## Problem: ordering temperature of a half-filled adlayer on a square surface lattice

A model adlayer occupies the sites of a square surface lattice, with at most one adatom per site ($n_i=0$ or $1$). Two adatoms on neighbouring sites repel each other with the assumed energy $V=$ 80 meV. The layer exchanges adatoms with a reservoir whose chemical potential is twice $V$, $\mu=$ 160 meV, measured from the energy of an isolated adatom. A configuration has the weight $e^{-E/k_BT}$ with

$$E=V\sum_{\langle ij\rangle}n_in_j-\mu\sum_i n_i ,$$

where $\langle ij\rangle$ runs once over each nearest-neighbour pair. The lattice is periodic with even side lengths, and its size goes to infinity at the end. The ordering temperature is the one below which the two checkerboard sublattices have unequal filling.

(a) At $T=$ 600 K, sum out one sublattice and find the couplings between the remaining sites in meV.

(b) Estimate the ordering temperature and the exponent $\nu$ of the correlation length with the truncation $\kappa'=\kappa_1+\kappa_2$.

(c) Repeat the estimate with the truncation to second order, which keeps a diagonal coupling.

(d) Compare both with Onsager's solution.

## Solution, with comments on each line

### Part (a)

> **Line 1.** The adlayer is an Ising model in zero field with $J=V/4$.

*Where did the field go?* Put $n_i=(1+s_i)/2$ with $s_i=\pm1$. Each site belongs to four bonds, so a quarter of its term $-\mu n_i$ can be assigned to each of them. With $\mu/2=V$ one bond then carries

$$Vn_in_j-\frac{V}{2}(n_i+n_j)=\frac V4 s_is_j-\frac V4 .$$

The terms linear in $s$ cancel. The energy is unchanged when all $s_i$ change sign, so the mean filling is one half. The coupling energy is $J=V/4=$ 20 meV.

*What about the sign?* The energy $+J\sum s_is_j$ favours unlike neighbours. Call the two sublattices A and B, and define $\sigma_i=s_i$ on A and $\sigma_i=-s_i$ on B. Each bond joins A to B, so the weight becomes, up to a constant factor,

$$\exp\Big(\kappa\sum_{\langle ij\rangle}\sigma_i\sigma_j\Big),\qquad \kappa=\frac{J}{k_BT}=\frac{V}{4k_BT}>0 .$$

Uniform order in $\sigma$ is checkerboard order of the adatoms. At 600 K the thermal energy is $k_BT=$ 51.7 meV, and $\kappa=$ 0.387, a pure number.

> **Line 2.** Summing over one B spin couples its four neighbours by pairs and as a quartet.

*Why is a four-spin term needed?* A B spin has neighbours on A alone, so each B spin can be summed independently of the others. With $S=\sigma_1+\sigma_2+\sigma_3+\sigma_4$ the sum is $2\cosh\kappa S$. It depends on $|S|$, which takes the three values 4, 2 and 0. Three values call for three constants:

$$2\cosh\kappa S=\exp\Big(A+B\sum_{\text{6 pairs}}\sigma_i\sigma_j+D\,\sigma_1\sigma_2\sigma_3\sigma_4\Big).$$

The pair sum equals $(S^2-4)/2$, and the quartet product is $+1$, $-1$, $+1$ for $|S|=4,2,0$. Hence

$$\begin{aligned}
A+6B+D&=\ln(2\cosh4\kappa),\\
A-D&=\ln(2\cosh2\kappa),\\
A-2B+D&=\ln2 .
\end{aligned}$$

The first line minus the third gives $B=\frac18\ln\cosh4\kappa$. The third minus the second gives $2D=2B-\ln\cosh2\kappa$. The constant is $A=\ln2+\frac18\ln\cosh4\kappa+\frac12\ln\cosh2\kappa$; it enters the free energy and leaves the relative weights of the A configurations unchanged.

> **Line 3.** The new couplings are
> $$\kappa_1=\tfrac14\ln\cosh4\kappa,\quad \kappa_2=\tfrac18\ln\cosh4\kappa,\quad \kappa_4=\tfrac18\ln\cosh4\kappa-\tfrac12\ln\cosh2\kappa .$$

*Why is $\kappa_1$ twice $\kappa_2$, when all six pairs had the same $B$?* The A sites form a square lattice, turned by 45° and with a spacing larger by $b=\sqrt2$. Each removed B spin sat at the centre of one new square cell.

- A side of a cell belongs to two cells. It receives $B$ from both, so $\kappa_1=2B$.
- A diagonal lies in one cell, so $\kappa_2=B$.
- The four corners of a cell form one quartet, so $\kappa_4=D$.

*What sign does $\kappa_4$ have?* Let $c=\cosh2\kappa$. Since $\cosh4\kappa=2c^2-1$ and $c^4-(2c^2-1)=(c^2-1)^2>0$ for $\kappa>0$, we have $\cosh4\kappa<c^4$. Therefore $\kappa_4=\frac18\ln(\cosh4\kappa/c^4)<0$.

*Back to energies.* Multiplication by $k_BT$ gives the couplings at 600 K:

| coupling | number | times $k_BT$ |
|---|---|---|
| nearest neighbours, $\kappa_1$ | 0.225 | 11.6 meV |
| diagonal neighbours, $\kappa_2$ | 0.112 | 5.81 meV |
| four corners, $\kappa_4$ | −0.0244 | −1.26 meV |

They appear in the exponent with a plus sign, so a positive value favours equal spins. On A, $\sigma_i=s_i$. The repulsion between neighbours thus produces pair couplings that favour equal filling of the A sites. These energies are parts of a free energy and depend on $T$.

> **Line 4.** The first decimation closes; the second does not.

*What blocks the second one?* Divide the new lattice into a checkerboard again. Its diagonals join sites of the same sublattice. The spins to be removed are now coupled to each other by $\kappa_2$, and also through $\kappa_4$, so their sum no longer splits into single-spin sums.

*Do couplings of longer range really appear?* Take new-lattice coordinates in which sites with an even coordinate sum survive. Consider the chain $(0,0)$, $(1,0)$, $(2,1)$, $(3,1)$. Its two inner sites are removed. Its links are $\kappa_1$, $\kappa_2$, $\kappa_1$. For this chain taken alone, the sum over the inner spins leaves the end spins with the coupling

$$\kappa_{\rm end}=\operatorname{artanh}\!\big(\tanh^2\!\kappa_1\,\tanh\kappa_2\big).$$

To check this, write $w_\pm$ for the sum with equal or opposite end spins. Then $w_+=2e^{\kappa_2}\cosh2\kappa_1+2e^{-\kappa_2}$ and $w_-=2e^{\kappa_2}+2e^{-\kappa_2}\cosh2\kappa_1$, and $\kappa_{\rm end}=\frac12\ln(w_+/w_-)$. The ends are $\sqrt{10}$ new spacings apart, while the diagonal of a cell of surviving sites measures 2. The pair therefore fits into no cell of the next lattice. A recursion in a fixed, finite set of couplings needs a truncation.

### Part (b)

> **Line 5.** Replace the three couplings by $\kappa'=\kappa_1+\kappa_2=\frac38\ln\cosh4\kappa$.

*Why not simply keep $\kappa_1$?* For $y>0$, $\ln\cosh y<y$. Hence $\frac14\ln\cosh4\kappa<\kappa$ for every $\kappa>0$. Under $\kappa'=\kappa_1$ the coupling would shrink at each step, at every temperature above zero, and no ordering temperature would result.

*Why the sum?* In the uniform state each site accounts for two nearest-neighbour bonds and two diagonals. The pair terms contribute $2\kappa_1+2\kappa_2$ per site to the exponent. A lattice with nearest-neighbour coupling $\kappa'$ contributes $2\kappa'$. Equating the two gives the rule. The premises of this truncation are that the pair terms of the uniform state are matched and that $\kappa_4$ is dropped.

> **Line 6.** The fixed point is $\kappa^*=$ 0.507.

*Is there one nonzero fixed point?* The function $f(\kappa)=\frac38\ln\cosh4\kappa-\kappa$ has $f(0)=0$ and the slope $\frac32\tanh4\kappa-1$. The slope rises steadily from $-1$ to $\frac12$. So $f$ first falls, then rises without bound, and crosses zero once at positive $\kappa$. Numerical solution of $f(\kappa^*)=0$ gives the value above.

The curve for $\kappa'=\kappa_1+\kappa_2$ crosses the line $\kappa'=\kappa$ at $\kappa^*=$ 0.507, running below it at smaller positive $\kappa$ and above it at larger $\kappa$, whereas the curve for $\kappa_1$ alone stays below the line at every positive $\kappa$ shown. Plotted is the coupling after one decimation step against the coupling before it.

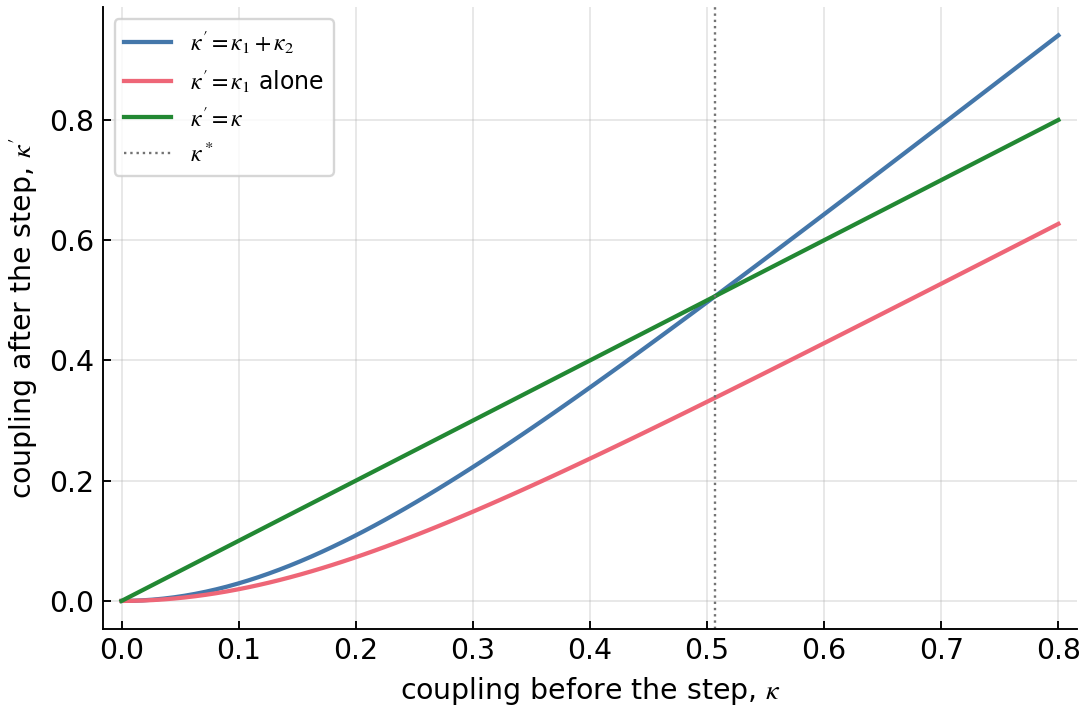

For $\kappa<\kappa^*$ the coupling decreases towards zero, where the spins are independent: the layer is disordered. For $\kappa>\kappa^*$ it grows without limit: the layer is ordered. The adlayer starts with a nearest-neighbour coupling alone, so its starting value is $\kappa$ itself, and the boundary is $\kappa=\kappa^*$:

$$T_{b}=\frac{J}{k_B\kappa^*}=\frac{V}{4k_B\kappa^*}=\text{458 K}.$$

> **Line 7.** $\nu=\ln\sqrt2\,/\ln\lambda$ with $\lambda=d\kappa'/d\kappa$ at $\kappa^*$.

*Where does the formula come from?* Summing out B leaves the joint probabilities of the A spins unchanged, so the correlation length in metres stays the same. The unit of length has grown by $\sqrt2$. Measured in lattice spacings, $\xi(\kappa')=\xi(\kappa)/\sqrt2$. The truncated recursion is taken to obey the same relation. Near the fixed point $\kappa'-\kappa^*=\lambda(\kappa-\kappa^*)$ to first order. Inserting $\xi\propto|\kappa-\kappa^*|^{-\nu}$ gives $\lambda^{-\nu}=1/\sqrt2$, which is the formula.

*Why $\sqrt2$ and not 2?* One step removes half of the sites. In two dimensions the area per site doubles, and the spacing grows by the square root.

Here

$$\lambda=\tfrac32\tanh4\kappa^*=\text{1.45},\qquad \nu=\text{0.935} .$$

### Part (c)

> **Line 8.** To second order, $\kappa'=2\kappa^2+L$ and $L'=\kappa^2$.

*What is $L$, and why does it enter $\kappa'$?* Let the lattice carry a diagonal coupling $L$ besides $\kappa$, and count $L$ as a quantity of order $\kappa^2$. Before decimation, a diagonal joins either two A sites or two B sites.

- A diagonal between A sites becomes a nearest-neighbour bond of the new lattice. It adds $L$ to $\kappa'$.
- A diagonal between B sites couples A spins through at least two further links $\kappa$. Its effect is of order $\kappa^2L$, that is $\kappa^4$, and is dropped.

The remaining terms follow from $\ln\cosh y=y^2/2-y^4/12+\dots$. This gives $\kappa_1=2\kappa^2$ and $\kappa_2=\kappa^2$ to second order. In $\kappa_4$ the second-order terms cancel, and $\kappa_4=-2\kappa^4$ to fourth order. Leaving out the quartet is thus consistent with the order kept. The truncation uses these two polynomials at every step.

> **Line 9.** The fixed point is $(\kappa^*,L^*)=(\frac13,\frac19)$, with $\lambda=(2+\sqrt{10})/3$.

Inserting $L=\kappa^2$ into the first equation gives $\kappa=3\kappa^2$, so $\kappa^*=\frac13$. The matrix of derivatives there is

$$\begin{pmatrix}4\kappa^*&1\\2\kappa^*&0\end{pmatrix}=\begin{pmatrix}\frac43&1\\ \frac23&0\end{pmatrix},\qquad \lambda^2-\tfrac43\lambda-\tfrac23=0,\qquad \lambda_\pm=\frac{2\pm\sqrt{10}}3 .$$

*Which eigenvalue belongs in $\nu$?* $\lambda_-=$ −0.387 has a modulus below 1, so deviations in its direction die out. $\lambda_+=$ 1.72 exceeds 1 and governs the departure from the fixed point. The argument of line 7 then gives $\nu=\ln\sqrt2/\ln\lambda_+=$ 0.639.

> **Line 10.** The ordering temperature does not follow from $\kappa^*=\frac13$.

*Why not?* The adlayer has no diagonal coupling at the start. It begins at $(\kappa,0)$, whereas the fixed point has $L^*=\frac19$. The value sought is the $\kappa_c$ for which the start $(\kappa_c,0)$ flows into the fixed point.

*How is $\kappa_c$ found?* Since $L_n=\kappa_{n-1}^2$, the flow is a recursion in one sequence:

$$\kappa_0=\kappa,\qquad \kappa_1=2\kappa^2,\qquad \kappa_{n+1}=2\kappa_n^2+\kappa_{n-1}^2 ,$$

where the index now counts steps. Every $\kappa_n$ increases with the starting value, so one boundary separates decay from growth.

*How can a finite number of steps decide?* Let $m$ be the smaller of $3\kappa_n$ and $3\kappa_{n-1}$. If $m>1$, then $3\kappa_{n+1}\ge\frac23m^2+\frac13m^2=m^2$, and $3\kappa_{n+2}\ge\frac23m^4+\frac13m^2\ge m^2$. Two steps replace $m$ by at least $m^2$, and the couplings grow without limit. If the larger of the two numbers is below 1, the same steps with reversed inequalities show decay to zero. Two successive values on the same side of $\frac13$ settle the fate of a start.

Solving $\kappa_7=\frac13$ for the starting value gives $\kappa_c=$ 0.392. A start smaller by 0.01 % has both $\kappa_6$ and $\kappa_7$ below $\frac13$. A start larger by the same fraction has both above. The boundary lies between these two starts, and

$$T_{c}=\frac{J}{k_B\kappa_c}=\text{592 K}.$$

Inserting $\kappa^*=\frac13$ instead would give 696 K. At that temperature the start is $(\frac13,0)$, which lies below $\kappa_c$ and flows to the disordered side.

### Part (d)

> **Line 11.** Onsager's solution serves as the reference.

For the infinite square Ising lattice with equal nearest-neighbour couplings in zero field, the critical coupling obeys $\sinh2\kappa=1$, so $\kappa=\frac12\ln(1+\sqrt2)=$ 0.441, and $\nu=1$. Line 1 showed that the adlayer meets these conditions.

| | critical $\kappa$ | ordering temperature | $\nu$ |
|---|---|---|---|
| $\kappa'=\kappa_1+\kappa_2$ | 0.507 | 458 K | 0.935 |
| second order, with $L$ | 0.392 | 592 K | 0.639 |
| Onsager | 0.441 | 527 K | 1 |

The first estimate lies 13.1 % below the reference temperature, the second 12.4 % above it. The second is slightly closer in temperature, yet its $\nu$ is farther from 1. A close ordering temperature therefore does not by itself show that the exponent is close.

*Does the choice of $V$ matter for this comparison?* Each temperature is $V/(4k_B)$ divided by a pure number. The assumed $V$ sets the scale in kelvin and cancels from the percentages and from $\nu$.

**Result.** For the model adlayer with $V=$ 80 meV, the two truncations give ordering temperatures of 458 K and 592 K, and Onsager's solution gives 527 K. At the 600 K of part (a), all three place the layer in the disordered phase.